# Stress splitting of the cubic optical phonon: solution key

**Task.** A crystal with the diamond structure has a triply degenerate optical phonon of angular frequency $\omega_0$ at the zone centre. Find its frequencies, to first order in strain, under uniaxial stress along [001] and [111] and under equal biaxial strain in the (001) plane. Relate the mean shift to the Grüneisen parameter. Apply the result to silicon beside a copper through-silicon via.

## 1. Premises and conventions

- The axes $x,y,z$ are the cubic axes. The strain $e_{ij}$ is the symmetric tensor strain, small and homogeneous over the region considered.
- Tensile stress is positive. Hooke's law holds, with $2e_{xy}=S_{44}\sigma_{xy}$.
- The atoms move harmonically about their relaxed positions in the strained crystal.
- The phonon has zero wavevector. Its coordinate is $\mathbf Q=\sqrt{\mu}\,\mathbf u$, where $\mathbf u$ is the displacement of one sublattice relative to the other, measured from the relaxed position, and $\mu$ is the reduced mass of the two atoms in the primitive cell.

Inversion about a bond midpoint exchanges the sublattices and leaves $\mathbf u$ unchanged, while it reverses an electric dipole. A homogeneous strain preserves this inversion. The mode therefore has no dipole linear in $\mathbf u$, and no macroscopic electric field enters its equation of motion.

## 2. The secular matrix

The vibrational energy per cell is

$$U=\tfrac12\sum_{ij}K_{ij}Q_iQ_j,\qquad K_{ij}=\omega_0^2\delta_{ij}+\sum_{kl}K^{(1)}_{ijkl}\,e_{kl}$$

to first order in strain. A small rigid rotation would add the commutator of the rotation matrix with $\omega_0^2 I$. This is zero, so strain alone enters.

The tensor $K^{(1)}_{ijkl}$ is symmetric in $ij$ and in $kl$. An operation $g$ of the point group $m\bar3m$ turns $\mathbf u$ into $\pm g\mathbf u$, with the minus sign if the sublattices are exchanged. The sign cancels in the quadratic energy, so $K^{(1)}$ is invariant as an ordinary fourth-rank tensor.

1. The twofold rotation about $x$ reverses $y$ and $z$. A nonzero component must contain $y$ and $z$ together an even number of times. As there are four indices, $x$ also occurs an even number of times.
2. The rotations about $y$ and $z$ give the same condition for those letters. The types $xxxx$, $xxyy$ and $xyxy$ remain.
3. Threefold rotations and diagonal mirrors permute the axes, so all components of one type are equal.

Three constants, the deformation potentials, are left:

$$p=K^{(1)}_{xxxx},\qquad q=K^{(1)}_{xxyy},\qquad r=K^{(1)}_{xyxy}.$$

The sum over $kl$ contains both $e_{xy}$ and $e_{yx}$, so the off-diagonal element is $2re_{xy}$. The equation of motion $\ddot Q_i=-\sum_jK_{ij}Q_j$ with $Q_i\propto e^{-i\Omega t}$ gives $\det(K-\Omega^2I)=0$. With $\lambda=\Omega^2-\omega_0^2$ this is $\det(M-\lambda I)=0$, where

$$M=\begin{pmatrix}
p e_{xx}+q(e_{yy}+e_{zz})&2re_{xy}&2re_{xz}\\
2re_{xy}&p e_{yy}+q(e_{xx}+e_{zz})&2re_{yz}\\
2re_{xz}&2re_{yz}&p e_{zz}+q(e_{xx}+e_{yy})
\end{pmatrix}.$$

Expanding the square root,

$$\Omega=\sqrt{\omega_0^2+\lambda}=\omega_0+\frac{\lambda}{2\omega_0}-\frac{\lambda^2}{8\omega_0^3}+\dots$$

To first order the frequency shift is therefore $\Delta\omega=\lambda/(2\omega_0)$.

## 3. Mean shift and Grüneisen parameter

The trace of $M$ is the sum of its eigenvalues:

$$\operatorname{tr}M=(p+2q)(e_{xx}+e_{yy}+e_{zz}).$$

The mean shift of the three modes is one third of this trace divided by $2\omega_0$:

$$\overline{\Delta\omega}=\frac{p+2q}{6\omega_0}\,(e_{xx}+e_{yy}+e_{zz}).$$

Under equal strain $e$ along all axes, $M=(p+2q)e\,I$. The modes stay degenerate, and $\Delta V/V=3e$ to first order. Hence

$$\gamma=-\frac{d\ln\omega}{d\ln V}=-\frac{(p+2q)e/(2\omega_0^2)}{3e}=-\frac{p+2q}{6\omega_0^2}.$$

It follows that $\overline{\Delta\omega}=-\gamma\omega_0\operatorname{tr}e$ for any small strain.

## 4. Uniaxial stress along [001]

For $\sigma_{zz}=X$ and no other stress,

$$e_{zz}=S_{11}X,\qquad e_{xx}=e_{yy}=S_{12}X,$$

and the shear strains vanish. The matrix is diagonal. The mode polarised along $z$ is a singlet and the modes along $x$ and $y$ form a doublet:

$$\lambda_s=X(pS_{11}+2qS_{12}),\qquad \lambda_d=X\,[\,pS_{12}+q(S_{11}+S_{12})\,].$$

Their difference factorises:

$$\lambda_s-\lambda_d=X\,[\,p(S_{11}-S_{12})-q(S_{11}-S_{12})\,]=X(p-q)(S_{11}-S_{12}).$$

Define the mean shift $\delta_H$ and the splitting $D=\Delta\omega_s-\Delta\omega_d$. Section 3 with $\operatorname{tr}e=X(S_{11}+2S_{12})$ gives

$$\boxed{\delta_H=\frac{X(p+2q)(S_{11}+2S_{12})}{6\omega_0},\qquad D_{001}=\frac{X(p-q)(S_{11}-S_{12})}{2\omega_0}}$$

The two conditions $\Delta\omega_s+2\Delta\omega_d=3\delta_H$ and $\Delta\omega_s-\Delta\omega_d=D$ have the solution

$$\boxed{\Delta\omega_s=\delta_H+\tfrac23D,\qquad \Delta\omega_d=\delta_H-\tfrac13D}$$

## 5. Uniaxial stress along [111]

With the unit vector $\mathbf n=(1,1,1)/\sqrt3$, the stress $\sigma_{ij}=Xn_in_j$ has every element equal to $X/3$. Hence

$$e_{xx}=e_{yy}=e_{zz}=\frac{X(S_{11}+2S_{12})}{3},\qquad e_{xy}=e_{xz}=e_{yz}=\frac{S_{44}X}{6}.$$

Every diagonal element of $M$ is $a=(p+2q)(S_{11}+2S_{12})X/3$, and every off-diagonal element is $b=rS_{44}X/3$.

Acting on $\mathbf n$, the matrix gives $a+2b$. Acting on any vector whose components sum to zero, it gives $a-b$. The singlet is thus polarised along [111] and the doublet perpendicular to it. The mean shift is $a/(2\omega_0)=\delta_H$, as for [001], and the splitting is $3b/(2\omega_0)$:

$$\boxed{D_{111}=\frac{X\,r\,S_{44}}{2\omega_0}}$$

The singlet and doublet shifts are again $\delta_H+\tfrac23D$ and $\delta_H-\tfrac13D$.

## 6. Equal biaxial strain in the (001) plane

Let $e_{xx}=e_{yy}=e_\parallel$, with no shear strain and with a free surface normal to $z$. The condition $\sigma_{zz}=0$ reads

$$C_{11}e_{zz}+2C_{12}e_\parallel=0\quad\Rightarrow\quad e_{zz}=-\frac{2C_{12}}{C_{11}}e_\parallel.$$

For the singlet polarised along $z$, $\lambda_s=pe_{zz}+2qe_\parallel$, so

$$\boxed{\Delta\omega_s=\frac{e_\parallel}{\omega_0}\left(q-p\,\frac{C_{12}}{C_{11}}\right)}$$

For the doublet, $\lambda_d=pe_\parallel+q(e_\parallel+e_{zz})$, so

$$\Delta\omega_d=\frac{e_\parallel}{2\omega_0}\left(p+q-2q\,\frac{C_{12}}{C_{11}}\right).$$

## 7. Compliances from stiffnesses

For normal stresses, $\sigma_{xx}=C_{11}e_{xx}+C_{12}(e_{yy}+e_{zz})$, and cyclically. Subtracting two of these equations gives $\sigma_{xx}-\sigma_{yy}=(C_{11}-C_{12})(e_{xx}-e_{yy})$. In terms of compliances, $e_{xx}-e_{yy}=(S_{11}-S_{12})(\sigma_{xx}-\sigma_{yy})$. Therefore

$$S_{11}-S_{12}=\frac1{C_{11}-C_{12}},\qquad S_{44}=\frac1{C_{44}},$$

where the second relation follows from $\sigma_{xy}=2C_{44}e_{xy}$.

## 8. Numerical illustration: silicon beside a copper via

The axis of the via is along [001]. Consider two points in the silicon: A lies in the direction [100] from the axis, and B in the direction [110]. At both, the model assumes a radial tension $S=$ 150 MPa, a hoop stress $-S$, and no other stress.

The compiled values for silicon are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (Oses 2018), and an optical phonon wavenumber $\tilde\nu_0=$ 517 cm⁻¹ (Ioffe Institute, 300 K). The deformation potentials are assumed parameters: $p/\omega_0^2=$ −1.8, $q/\omega_0^2=$ −2.3 and $r/\omega_0^2=$ −0.7. Wavenumber is proportional to frequency, so $\Delta\tilde\nu=\tilde\nu_0\lambda/(2\omega_0^2)$.

**Point A.** The stress is a tension $S$ along $x$ plus a stress $-S$ along $y$. Cubic symmetry carries the result for [001] over to both axes. Both matrices are diagonal, so the shifts add:

- along $x$ (radial): $(\delta_H+\tfrac23D)-(\delta_H-\tfrac13D)=D$
- along $y$ (hoop): $(\delta_H-\tfrac13D)-(\delta_H+\tfrac23D)=-D$
- along $z$ (axial): $(\delta_H-\tfrac13D)-(\delta_H-\tfrac13D)=0$

Here $D=D_{001}$ with $X=S$. The radial strain is $S/(C_{11}-C_{12})=$ 0.00147, and

$$\Delta\tilde\nu_A=\frac{\tilde\nu_0}{2}\,\frac{p-q}{\omega_0^2}\,\frac{S}{C_{11}-C_{12}},$$

which is 0.191 cm⁻¹.

**Point B.** The radial and hoop unit vectors are $(1,1,0)/\sqrt2$ and $(-1,1,0)/\sqrt2$. In the cubic axes the normal stresses cancel and $\sigma_{xy}=S$ remains. The shear strain is $e_{xy}=S/(2C_{44})=$ 9.43 × 10⁻⁴, and the one independent nonzero element of $M$ is $M_{xy}=rS_{44}S$. The eigenvalues are $rS_{44}S$ for radial, $-rS_{44}S$ for hoop and $0$ for axial polarisation. The radial shift equals $D_{111}$ with $X=S$:

$$\Delta\tilde\nu_B=\frac{\tilde\nu_0}{2}\,\frac{r}{\omega_0^2}\,\frac{S}{C_{44}},$$

which is −0.341 cm⁻¹.

| Polarisation | Wavenumber at A (cm⁻¹) | Wavenumber at B (cm⁻¹) |
|---|---|---|
| radial | 517.19 | 516.66 |
| hoop | 516.81 | 517.34 |
| axial | 517.00 | 517.00 |

The ratio of the second-order to the first-order term in the expansion of Section 2 has magnitude $|\lambda|/(4\omega_0^2)$, which is at most 3.3 × 10⁻⁴ here.

In this model the degenerate phonon splits into three lines at each point, and their mean stays at $\tilde\nu_0$ because $\operatorname{tr}e=0$. The radial mode is raised at A and lowered at B, since $p-q$ is positive and $r$ is negative. The splitting is larger at B.

The radial and hoop lines move apart in proportion to $S$, in opposite order at A and B, while the axial line stays in place; at every nonzero stress shown, the pair at B is the wider one. Plotted are the first-order shifts from $\tilde\nu_0$ against $S$, with the stiffnesses fixed at the silicon values above and the deformation potentials at $p/\omega_0^2=$ −1.8, $q/\omega_0^2=$ −2.3 and $r/\omega_0^2=$ −0.7.

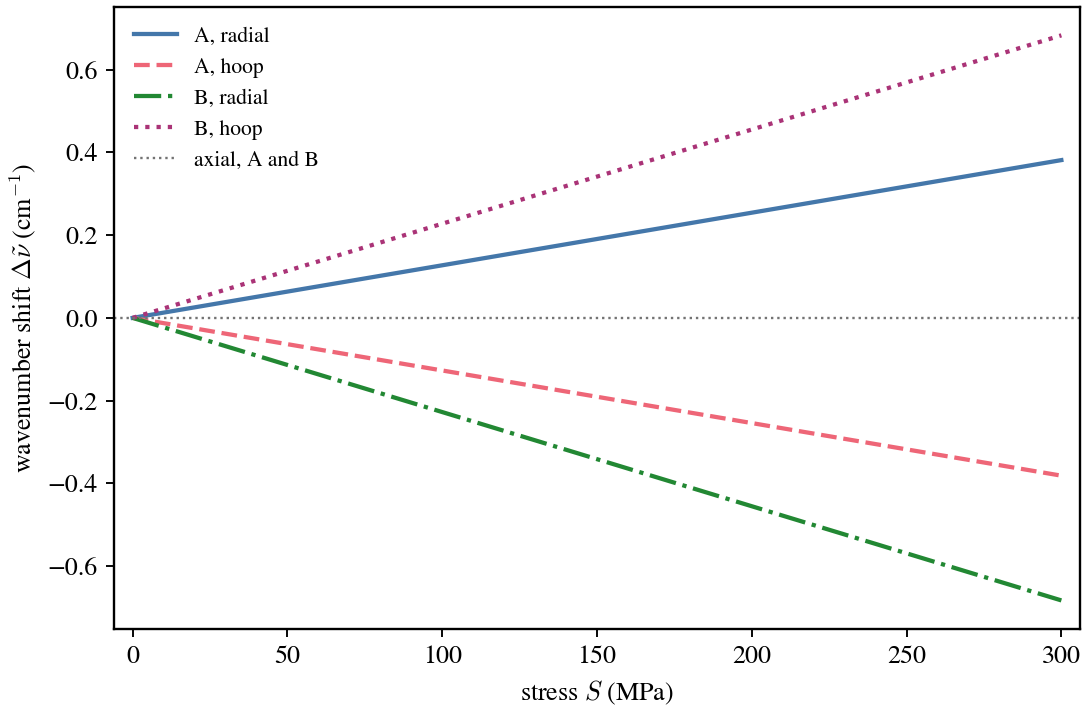

